\section*{Van der Waals torque between two uniaxial plates}

Two plates with optic axes in their surfaces have a van der Waals free energy that depends on the angle between the axes. For weak anisotropy and a matched gap medium, the Parsegian--Weiss torque is proportional to $\sin 2\theta/D^2$. The derivation finds the electrostatic modes of the gap, inserts them into the Lifshitz free energy and expands in the anisotropy.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Plate 1 fills $z<0$, plate 2 fills $z>D$, and an isotropic fluid fills the gap $0<z<D$. The plates are parallel and laterally unbounded.
\item All media respond linearly and locally, are non-magnetic and carry no free charge. The system is in thermal equilibrium at temperature $T$.
\item Retardation is left out ($c\to\infty$), so the field follows from a scalar potential $\Phi$.
\item Plate $i$ has relative permittivity $\varepsilon_{\parallel i}$ along its optic axis and $\varepsilon_{\perp i}$ across it. The gap has $\varepsilon_m$. All are taken at the imaginary frequencies $i\xi_n$, with $\xi_n=2\pi n k_BT/\hbar$, where they are real and positive.
\item The axis of plate 1 lies along $x$. The axis of plate 2 is turned from it by $\theta$, counted from $x$ towards $y$.
\end{enumerate}

The anisotropy of plate $i$ is
\begin{equation}
g_i=\frac{\varepsilon_{\parallel i}}{\varepsilon_{\perp i}}-1 .
\end{equation}

The starting law is the nonretarded Lifshitz free energy per area, with its zero at $D\to\infty$:
\begin{equation}
W(D,\theta)=k_BT\sum_{n=0}^{\infty}{}^{'}\int\frac{d^2k}{(2\pi)^2}\,
\ln\mathcal D(i\xi_n,\mathbf k).
\label{eq:lifshitz}
\end{equation}
The prime gives the term $n=0$ the weight $1/2$. The function $\mathcal D$ vanishes when the gap supports a field without a source, and it is normalised to 1 at $D\to\infty$.

\subsection*{Step 1: the potential in each medium}

Let the in-plane wavevector be $\mathbf k=k(\cos\varphi,\sin\varphi)$ and write $\Phi=f(z)\,e^{i\mathbf k\cdot\boldsymbol\rho}$, where $\boldsymbol\rho=(x,y)$. The angle between $\mathbf k$ and the optic axis is $\varphi_1=\varphi$ for plate 1 and $\varphi_2=\varphi-\theta$ for plate 2. Gauss's law without free charge, $\nabla\cdot(\boldsymbol\varepsilon\nabla\Phi)=0$, gives in plate $i$
\begin{equation}
\varepsilon_{\perp i}f''=k^2\left(\varepsilon_{\parallel i}\cos^2\varphi_i+\varepsilon_{\perp i}\sin^2\varphi_i\right)f .
\end{equation}
Division by $\varepsilon_{\perp i}$ and $\sin^2\varphi_i=1-\cos^2\varphi_i$ turn this into
\begin{equation}
f''=k^2s_i^2f,\qquad s_i=\sqrt{1+g_i\cos^2\varphi_i}.
\end{equation}
Since $\varepsilon_{\parallel i}>0$, we have $1+g_i>0$, and $s_i$ is real. In the gap, $f''=k^2f$. The solutions that decay into the plates are
\begin{equation}
f=\begin{cases}
a\,e^{ks_1z}, & z<0,\\
b\,e^{kz}+d\,e^{-kz}, & 0<z<D,\\
h\,e^{-ks_2(z-D)}, & z>D.
\end{cases}
\end{equation}

\subsection*{Step 2: boundary conditions}

At each surface $f$ and the normal displacement are continuous. The optic axis lies in the surface, so the normal displacement is proportional to $\varepsilon_{\perp i}f'$ in a plate and to $\varepsilon_mf'$ in the gap. A plate therefore acts through the effective permittivity
\begin{equation}
\varepsilon_{\mathrm{eff},i}=\varepsilon_{\perp i}s_i
=\varepsilon_{\perp i}\sqrt{1+g_i\cos^2\varphi_i}.
\end{equation}
Eliminating $a$ at $z=0$ and $h$ at $z=D$ leaves
\begin{align}
(\varepsilon_{\mathrm{eff},1}-\varepsilon_m)\,b+(\varepsilon_{\mathrm{eff},1}+\varepsilon_m)\,d&=0,\\
(\varepsilon_{\mathrm{eff},2}+\varepsilon_m)\,e^{kD}b+(\varepsilon_{\mathrm{eff},2}-\varepsilon_m)\,e^{-kD}d&=0 .
\end{align}
With
\begin{equation}
\Delta_i=\frac{\varepsilon_{\mathrm{eff},i}-\varepsilon_m}{\varepsilon_{\mathrm{eff},i}+\varepsilon_m},
\end{equation}
the first line reads $d=-\Delta_1b$ and the second $b=-\Delta_2e^{-2kD}d$. Together they require $b=\Delta_1\Delta_2e^{-2kD}b$. A nonzero field thus needs $\mathcal D=0$, where
\begin{equation}
\mathcal D=1-\Delta_1\Delta_2e^{-2kD}.
\label{eq:D}
\end{equation}
This form tends to 1 at $D\to\infty$, as the normalisation demands.

\subsection*{Step 3: matched medium and weak anisotropy}

Now assume $\varepsilon_{\perp1}=\varepsilon_{\perp2}=\varepsilon_m$ at every $\xi_n$, and $|g_i|\ll1$. The common permittivity cancels from $\Delta_i$. Multiplying numerator and denominator by $s_i+1$ gives
\begin{equation}
\Delta_i=\frac{s_i-1}{s_i+1}=\frac{g_i\cos^2\varphi_i}{(1+s_i)^2}
=\frac{g_i}{4}\cos^2\varphi_i+O(g_i^2),
\end{equation}
because $s_i\to1$ as $g_i\to0$. The product $\Delta_1\Delta_2$ is of second order in the anisotropies. Since $\ln(1-X)=-X+O(X^2)$ and $e^{-2kD}\le1$, the leading term of the logarithm is
\begin{equation}
\ln\mathcal D\simeq-\frac{g_1g_2}{16}\cos^2\varphi\,\cos^2(\varphi-\theta)\,e^{-2kD}.
\end{equation}
The dropped terms are of third and higher order in the anisotropies.

\subsection*{Step 4: the two integrals}

With $d^2k=k\,dk\,d\varphi$, the radial integral is
\begin{equation}
\int_0^\infty k\,e^{-2kD}\,dk=\frac{1}{4D^2}.
\end{equation}
For the angular integral, use $\cos^2\alpha=(1+\cos2\alpha)/2$ on both factors. The terms linear in a cosine integrate to zero over a full turn, and the product of the two cosines has the mean $\tfrac12\cos2\theta$. Hence
\begin{equation}
\int_0^{2\pi}\cos^2\varphi\cos^2(\varphi-\theta)\,d\varphi
=\frac{\pi}{2}\left(1+\tfrac12\cos2\theta\right)
=\frac{\pi}{4}\left(1+2\cos^2\theta\right).
\end{equation}
Inserting both in \eqref{eq:lifshitz} gives the prefactor
\begin{equation}
\frac{1}{4\pi^2}\cdot\frac{1}{16}\cdot\frac{1}{4D^2}\cdot\frac{\pi}{4}=\frac{1}{1024\,\pi D^2},
\end{equation}
and therefore
\begin{equation}
\boxed{W=-\frac{k_BT}{1024\,\pi D^2}\left(1+2\cos^2\theta\right)
\sum_{n=0}^{\infty}{}^{'}g_1(i\xi_n)\,g_2(i\xi_n)}
\label{eq:W}
\end{equation}

\subsection*{Step 5: the torque}

The torque per area on plate 2, positive in the direction of growing $\theta$, is $\tau=-\partial W/\partial\theta$ at fixed $T$ and $D$. As $\partial_\theta(1+2\cos^2\theta)=-2\sin2\theta$,
\begin{equation}
\boxed{\tau=-\frac{k_BT}{512\,\pi D^2}\,\sin2\theta
\sum_{n=0}^{\infty}{}^{'}g_1(i\xi_n)\,g_2(i\xi_n)}
\label{eq:tau}
\end{equation}
Plate 1 feels the opposite torque. If the primed sum is positive, $W$ is lowest at $\theta=0$ and the torque aligns the axes. If the sum is negative, $W$ is lowest at $\theta=\pi/2$ and the torque crosses them.

Step 3 keeps only the leading order in the anisotropy, and the figure compares this with the full $\mathcal D$ for a matched medium and equal plates, $g_1=g_2=g$. Plotted against $g$ is what one frequency term of weight 1 adds to $W(\pi/2)-W(0)$ at fixed $T$ and $D$, in units of $k_BT/(512\pi D^2)$. The curves merge at small $|g|$; away from it, the leading order is too large for positive $g$ and too small for negative $g$.

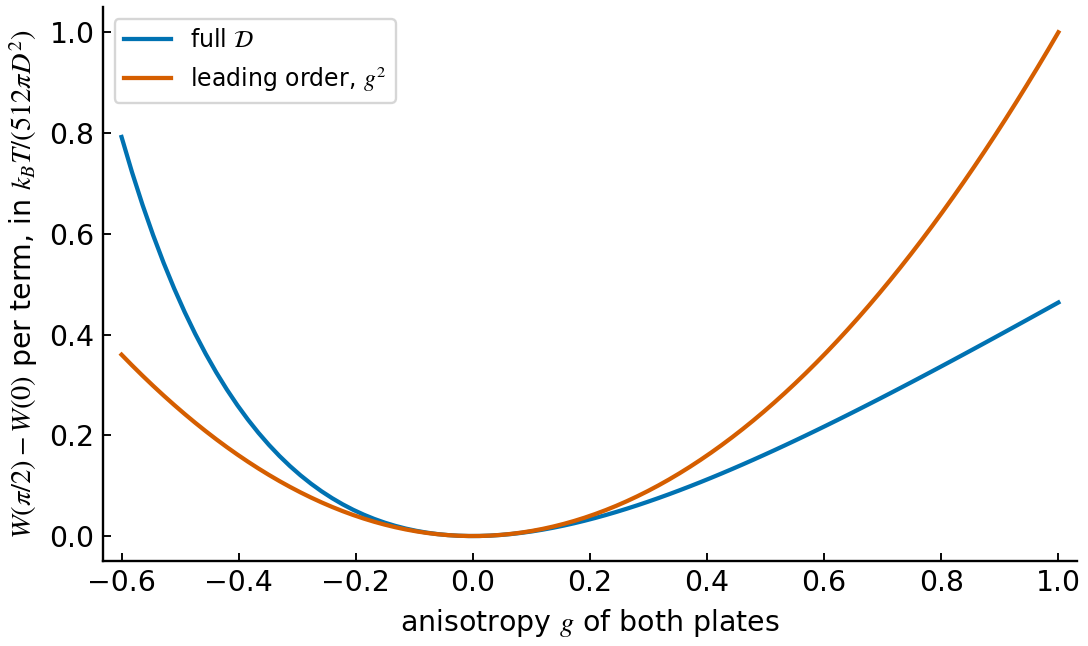

\paragraph{A small mismatch of the gap medium.}
Let $\varepsilon_{\perp i}=\varepsilon_m(1+m_i)$ with $|m_i|\ll1$. To first order, $\Delta_i=m_i/2+(g_i/4)\cos^2\varphi_i$. In the product $\Delta_1\Delta_2$, each term with $m_1$ or $m_2$ contains at most one of the two squared cosines, so its integral over $\varphi$ does not depend on $\theta$. The mismatch shifts $W$ at second order but leaves \eqref{eq:tau} unchanged at that order.

\subsection*{Numerical illustration: a gate oxide facing a memory oxide}

Take a model pair: a uniaxial gate-oxide plate (1) and a uniaxial memory-oxide plate (2), separated by a matched fluid. Each permittivity has one oscillator, with the same frequency $\omega_0$ throughout:
\begin{equation}
\varepsilon_{\perp}(i\xi)=\varepsilon_m(i\xi)=1+\frac{C}{1+\xi^2/\omega_0^2},\qquad
\varepsilon_{\parallel i}(i\xi)=1+\frac{C_i}{1+\xi^2/\omega_0^2}.
\end{equation}
The assumed parameters are $C=$ 3, $C_1=$ 2.6, $C_2=$ 2.4 and $\hbar\omega_0=$ 5 eV. The quotient of the two permittivities gives
\begin{equation}
g_i(i\xi)=\frac{g_i(0)}{1+\xi^2/\Omega^2},\qquad
g_i(0)=\frac{C_i-C}{1+C},\qquad \Omega=\omega_0\sqrt{1+C}.
\end{equation}
Here $g_1(0)=$ −0.100, $g_2(0)=$ −0.150 and $\hbar\Omega=$ 10 eV.

\paragraph{The frequency sum.}
Set $u=\hbar\Omega/(2k_BT)$, so that $\xi_n/\Omega=n\pi/u$, and let $h_n=1/(1+n^2\pi^2/u^2)$. The partial-fraction series of the hyperbolic cotangent gives $\sum'h_n=\tfrac12u\coth u$. Differentiating $h_n$ gives $u\,dh_n/du=2h_n-2h_n^2$, and hence
\begin{equation}
S=\sum_{n=0}^{\infty}{}^{'}h_n^2
=\left(1-\frac u2\frac{d}{du}\right)\frac{u\coth u}{2}
=\frac14\left(u\coth u+\frac{u^2}{\sinh^2u}\right).
\end{equation}
The sum in \eqref{eq:tau} is then $g_1(0)\,g_2(0)\,S$.

\paragraph{Values.}
At $T=$ 300 K, $u=$ 193 and $S=$ 48.4. The static term $n=0$ supplies 1.0 percent of $S$. The sum over $g_1g_2$ is 0.725, which is positive, so the axes tend to align.

Let the gap be $D=$ 2 nm and let the plates overlap in a square of side 500 nm. The torque is taken as $\tau$ times the overlap area, without edge contributions. At $\theta=\pi/4$, where $|\sin2\theta|$ is largest, it is
\begin{equation}
\tau\,A=-\frac{k_BT\,A}{512\,\pi D^2}\,g_1(0)\,g_2(0)\,S ,
\end{equation}
which equals −0.729 eV per radian. By \eqref{eq:W}, turning plate 2 from $\theta=0$ to $\theta=\pi/2$ costs the free energy 0.729 eV, or 28.2 $k_BT$.

\paragraph{Check of the nonretarded premise.}
With a finite speed of light, the decay constant in the gap follows from $k^2+\varepsilon_m\xi^2/c^2$ in place of $k^2$. The weight $k\,e^{-2kD}$ of Step 4 has the mean wavevector $1/D$. At $k=1/D$ and $\xi=\Omega$, the ratio of the added term to $k^2$ is $\varepsilon_m(i\Omega)\,\Omega^2D^2/c^2=$ 0.0164. These values belong to the model pair with its assumed oscillators.